# Linewidth density under combined dose and focus noise

**Conventions.** A printed trench has width $\mathrm{CD}$, and $\mathrm{CD}_0$ is its width at nominal dose and best focus. The deviation is

$$x=\mathrm{CD}-\mathrm{CD}_0=g+bf^2,\qquad b>0 .$$

Here $g$ is the width error caused by dose and $f$ is the distance from best focus. Both are normal with zero mean. Their standard deviations are $S$ for $g$ and $s$ for $f$, and the two are statistically independent. A positive $b$ means that the trench widens on either side of best focus. Angle brackets denote averages, and $p(x)$ is the probability density of $x$. All results rest on these premises.

## Problem 1. The moments of the budget

Find the mean, the variance and the third central moment of $x$.

**Solution.** The even moments of a centred normal variable are

$$\langle f^2\rangle=s^2,\qquad \langle f^4\rangle=3s^4,\qquad \langle f^6\rangle=15s^6 .$$

Since $\langle g\rangle=0$, the mean is

$$m=\langle x\rangle=bs^2 .$$

The focus term has the variance $b^2(3s^4-s^4)=2b^2s^4$. Variances of independent terms add, so

$$\sigma^2=S^2+2b^2s^4 .$$

Third central moments of independent terms also add. That of $g$ vanishes by symmetry, and that of the focus term is

$$b^3\left(\langle f^6\rangle-3s^2\langle f^4\rangle+3s^4\langle f^2\rangle-s^6\right)=b^3s^6(15-9+3-1)=8b^3s^6 .$$

The skewness is therefore

$$\gamma=\frac{8b^3s^6}{\sigma^3}>0 .$$

Focus noise moves the mean upward and makes the distribution asymmetric. A normal density has zero skewness, so for $s>0$ the density of $x$ is not normal.

## Problem 2. Reduction to one integral

Write $p(x)$ as an integral over focus, and reduce it to the function

$$J(z)=\int_0^\infty t^{-1/2}\,e^{-t^2/2-zt}\,dt .$$

**Solution.** At fixed $f$, the deviation $x$ is normal with mean $bf^2$ and standard deviation $S$. Averaging over $f$ gives

$$p(x)=\frac{1}{2\pi Ss}\int_{-\infty}^{\infty}\exp\left[-\frac{(x-bf^2)^2}{2S^2}-\frac{f^2}{2s^2}\right]df .$$

The integrand is even in $f$, so the integral is twice that over $f>0$. On this half-line set

$$t=\frac{bf^2}{S},\qquad f=\sqrt{\frac{St}{b}},\qquad df=\frac12\sqrt{\frac Sb}\;t^{-1/2}\,dt .$$

The exponent becomes

$$-\frac{(x-St)^2}{2S^2}-\frac{St}{2bs^2}
=-\frac{x^2}{2S^2}-\frac{t^2}{2}-\left(\frac{S}{2bs^2}-\frac xS\right)t .$$

The bracket defines the argument

$$z=\frac{S}{2bs^2}-\frac{x}{S}.$$

The factor 2 from symmetry cancels the factor $\frac12$ in $df$. Hence

$$p(x)=\frac{1}{2\pi s\sqrt{bS}}\;e^{-x^2/(2S^2)}\,J(z).$$

The variable $z$ falls as the trench widens, and it becomes negative for $x>S^2/(2bs^2)$. The factor $e^{-t^2/2}$ makes $J$ converge for either sign of $z$.

## Problem 3. The closed density

The parabolic cylinder function $D_{-1/2}(z)$, also written $D(-1/2,z)$, is the solution of

$$y''=\frac{z^2}{4}\,y$$

that behaves as $z^{-1/2}e^{-z^2/4}$ for $z\to+\infty$. This condition fixes it, because any independent solution contains a part growing as $z^{-1/2}e^{z^2/4}$. Express $J$ through $D_{-1/2}$ and obtain $p(x)$ in closed form.

**Solution.** The function $t^{1/2}e^{-t^2/2-zt}$ vanishes at both ends of the range. The integral of its derivative is therefore zero:

$$0=\int_0^\infty\left(\tfrac12t^{-1/2}-t^{3/2}-z\,t^{1/2}\right)e^{-t^2/2-zt}\,dt .$$

Differentiation under the integral brings down a factor $-t$ each time. The three terms are thus $\frac12J$, $-J''$ and $+zJ'$, which gives

$$J''=zJ'+\tfrac12J .$$

Now put $y=e^{-z^2/4}J$. Two differentiations give

$$y''=e^{-z^2/4}\left[J''-zJ'+\left(\frac{z^2}{4}-\frac12\right)J\right]=\frac{z^2}{4}\,y .$$

So $y$ obeys the required equation. For its normalisation, substitute $t=v/z$ with $z>0$:

$$J(z)=z^{-1/2}\int_0^\infty v^{-1/2}e^{-v-v^2/(2z^2)}\,dv .$$

The integrand is bounded by $v^{-1/2}e^{-v}$. By dominated convergence the integral tends to $\Gamma(1/2)=\sqrt\pi$ for $z\to\infty$. Hence $y/\sqrt\pi$ has the behaviour that defines $D_{-1/2}$, and

$$J(z)=\sqrt\pi\;e^{z^2/4}D_{-1/2}(z).$$

Both sides are entire functions, so the relation holds for negative $z$ too. Insertion into the result of Problem 2 gives

$$\boxed{\;p(x)=\frac{1}{2s\sqrt{\pi bS}}\exp\left(-\frac{x^2}{2S^2}+\frac{z^2}{4}\right)D_{-1/2}(z),\qquad z=\frac{S}{2bs^2}-\frac xS\;}$$

The prefactor does not depend on $x$. It normalises the density, because the starting integral in Problem 2 is an average of normalised normal densities.

**Bessel form for $z>0$.** Let $y=\sqrt z\,K_{1/4}(w)$ with $w=z^2/4$. Differentiation gives

$$y''=4z^{-3/2}\left[w^2K''+wK'-\tfrac1{16}K\right]=4z^{-3/2}w^2K=\frac{z^2}{4}\,y,$$

where the modified Bessel equation of order $1/4$ was used. From $K_{1/4}(w)\to\sqrt{\pi/(2w)}\,e^{-w}$ the normalisation follows:

$$D_{-1/2}(z)=\sqrt{\frac{z}{2\pi}}\;K_{1/4}\!\left(\frac{z^2}{4}\right),\qquad z>0 .$$

## Problem 4. A series for either sign of $z$

Expand $J(z)$ in powers of $z$ and sum the even and odd parts into Kummer functions

$$M(\alpha,\beta,w)=\sum_{k=0}^\infty\frac{(\alpha)_k}{(\beta)_k}\frac{w^k}{k!},\qquad(\alpha)_k=\frac{\Gamma(\alpha+k)}{\Gamma(\alpha)} .$$

**Solution.** The integral of $t^{-1/2}e^{-t^2/2+|z|t}$ is finite, so the series of $e^{-zt}$ may be integrated term by term. With

$$\int_0^\infty t^{n-1/2}e^{-t^2/2}\,dt=2^{n/2-3/4}\,\Gamma\!\left(\frac n2+\frac14\right)$$

one finds

$$J(z)=\sum_{n=0}^\infty\frac{(-z)^n}{n!}\,2^{n/2-3/4}\,\Gamma\!\left(\frac n2+\frac14\right).$$

For even and odd $n$ use

$$(2k)!=4^k\,k!\,(1/2)_k,\qquad(2k+1)!=4^k\,k!\,(3/2)_k .$$

The even terms then carry $(1/4)_k/(1/2)_k$ and the odd terms $(3/4)_k/(3/2)_k$, each with $(z^2/2)^k/k!$. Therefore

$$J(z)=2^{-3/4}\left[\Gamma(\tfrac14)\,M\!\left(\tfrac14,\tfrac12,\tfrac{z^2}2\right)-\sqrt2\,z\,\Gamma(\tfrac34)\,M\!\left(\tfrac34,\tfrac32,\tfrac{z^2}2\right)\right],$$

and $D_{-1/2}(z)=e^{-z^2/4}J(z)/\sqrt\pi$. For $z<0$ both terms in the bracket are positive. For $z>0$ they have opposite signs.

## Problem 5. Weak focus response and the wide-trench tail

(a) Show that $p$ becomes the dose-only normal density for $b\to0$ at fixed $x$, $S$ and $s$.

(b) Find the leading form of $p$ for $x\to+\infty$ at fixed $b>0$.

**Solution.** (a) For $b\to0$ the argument $z$ tends to $+\infty$, and $2bs^2z/S\to1$. Problem 3 gave $J(z)\to\sqrt{\pi/z}$ in the sense that the ratio tends to 1. Thus

$$p(x)\to\frac{1}{2\pi s\sqrt{bS}}\sqrt{\frac{2\pi bs^2}{S}}\;e^{-x^2/(2S^2)}=\frac{e^{-x^2/(2S^2)}}{S\sqrt{2\pi}} .$$

(b) Now $z=-q$ with $q\to+\infty$. Completing the square gives

$$J(-q)=e^{q^2/2}\int_0^\infty t^{-1/2}e^{-(t-q)^2/2}\,dt .$$

Multiply the integral by $\sqrt q$ and split it at $t=q/2$. The lower part is at most $\sqrt q\,e^{-q^2/8}\cdot2\sqrt{q/2}$, which tends to zero. In the upper part $\sqrt{q/t}\le\sqrt2$, and this factor tends to 1 at fixed $t-q$. By dominated convergence the upper part tends to $\sqrt{2\pi}$. Hence

$$J(-q)\sim\sqrt{\frac{2\pi}{q}}\;e^{q^2/2}.$$

The quadratic terms in $x$ cancel in the exponent of $p$:

$$\frac{z^2}{2}-\frac{x^2}{2S^2}=\frac{S^2}{8b^2s^4}-\frac{x}{2bs^2}.$$

With $q/(x/S)\to1$ in the prefactor,

$$p(x)\sim\frac{1}{s\sqrt{2\pi bx}}\exp\left(\frac{S^2}{8b^2s^4}-\frac{x}{2bs^2}\right).$$

The wide-trench tail decays exponentially over the length $2bs^2$, apart from the factor $x^{-1/2}$. A normal density decays as the exponential of a negative square. Far enough into this tail, a normal density with the same mean and variance therefore underestimates $p$.

## Problem 6. The best dose offset

A deliberate dose offset adds a constant $\delta$ to every width. In this model it leaves $b$, $S$ and $s$ unchanged. A trench is accepted if $|x+\delta|<T$. Find the condition for the largest accepted fraction, and show that it has one solution.

**Solution.** Acceptance means $a<x<a+2T$ with $a=-T-\delta$. The accepted fraction and its derivative are

$$Y(a)=\int_a^{a+2T}p(x)\,dx,\qquad Y'(a)=p(a+2T)-p(a).$$

A stationary point thus requires equal densities at the two edges:

$$p(a)=p(a+2T),\qquad \delta=-T-a .$$

For uniqueness, consider the shape of $p$. The variable $bf^2$ has a density proportional to $x^{-1/2}e^{-x/(2bs^2)}$ for $x>0$, which is decreasing and hence unimodal. The density of $g$ is log-concave. By Ibragimov's theorem their convolution $p$ is unimodal. Since $p$ is analytic and not constant, it rises strictly up to one mode $\mu$ and falls strictly beyond it.

- For $a\le\mu-2T$ both edges lie on the rising side, so $Y'>0$.
- For $a\ge\mu$ both edges lie on the falling side, so $Y'<0$.
- In between, $p(a+2T)$ falls and $p(a)$ rises with $a$, so $Y'$ decreases strictly.

$Y'$ therefore has one zero, where it changes from positive to negative. This zero is the global maximum of $Y$.

## Problem 7. An immersion-printed trench

A model immersion exposure prints a trench with $\mathrm{CD}_0=$ 45 nm. The dose-induced standard deviation is $S=$ 1 nm, and the rms focus error about best focus is $s=$ 25 nm. The focus curvature is assumed to be $b=$ 0.002 nm⁻¹, and the assumed acceptance limit is $T=$ 4.5 nm.

(a) Evaluate the moments.

(b) Tabulate the density beside a normal density of equal mean and variance.

(c) Find the fraction of trenches wider than the mean by more than $3\sigma$.

(d) Find the rejected fraction without an offset, with an offset that cancels the mean shift, and with the best offset.

**Solution.** (a) Problem 1 gives the mean shift $m=$ 1.25 nm and the total standard deviation $\sigma=$ 2.03 nm. The mean width is 46.2 nm. Focus contributes 75.8 % of the variance, and the skewness is 1.87.

(b) The dimensionless ratio $bs^2/S$ is 1.25. The argument of the parabolic cylinder function at $x=0$ is therefore $z=$ 0.400. The closed density of Problem 3, evaluated with the series of Problem 4, gives:

| Width (nm) | $p$ (nm⁻¹) | Normal density (nm⁻¹) |
|---:|---:|---:|
| 43 | 0.0209 | 0.0546 |
| 45 | 0.258 | 0.163 |
| 47 | 0.155 | 0.183 |
| 49 | 0.0427 | 0.0785 |
| 53 | 0.00575 | 7.85 × 10⁻⁴ |

At the narrowest listed width the normal density is too large. At the widest it is too small, in line with the exponential tail of Problem 5.

Where does a normal density misjudge the risk of very narrow and very wide trenches? The plot compares it on a logarithmic scale with the closed density of equal mean and variance, for $S=$ 1 nm, $s=$ 25 nm and $b=$ 0.002 nm⁻¹. The normal curve lies too high at the narrow end, while at the marked width, $3\sigma$ above the mean, it is already too low and falls further behind as the trench widens.

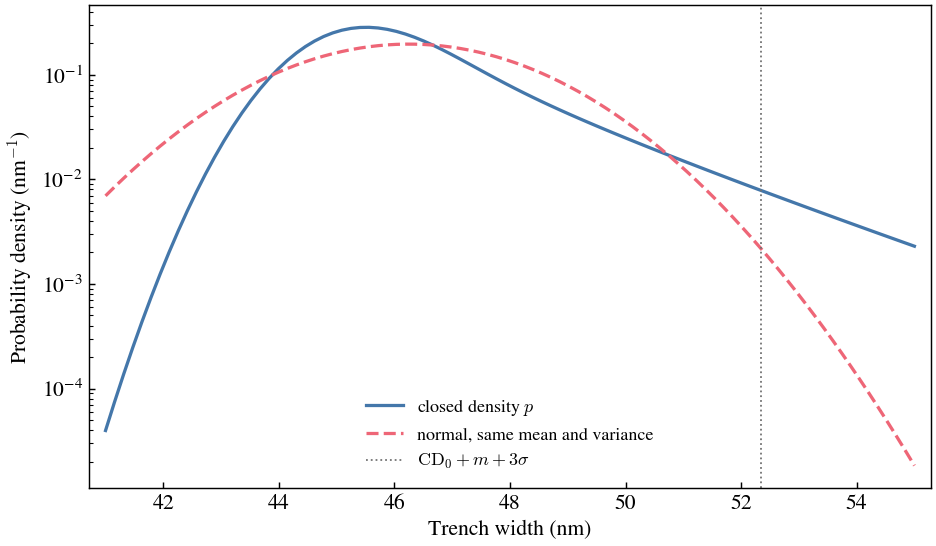

(c) Integration of the closed density beyond $m+3\sigma$ gives 1.71 %. The normal density of equal mean and variance gives 0.135 %. The model's fraction is larger by a factor of 12.7.

(d) Each rejected fraction is $1-Y(a)$ with $a=-T-\delta$. The best offset solves the edge condition of Problem 6, whose root is $a=$ −2.29 nm.

| Choice | $\delta$ (nm) | Rejected (%) |
|:---|---:|---:|
| No offset | 0 | 6.56 |
| Mean shift cancelled | −1.25 | 3.61 |
| Best offset | −2.21 | 2.68 |

The best offset is larger in magnitude than the mean shift. It places the mean width at 44.0 nm, below $\mathrm{CD}_0$, and so leaves more room for the wide-trench tail. For the assumed $b$ and $T$, cancelling the mean shift lowers the rejected fraction, and the equal-density condition lowers it further.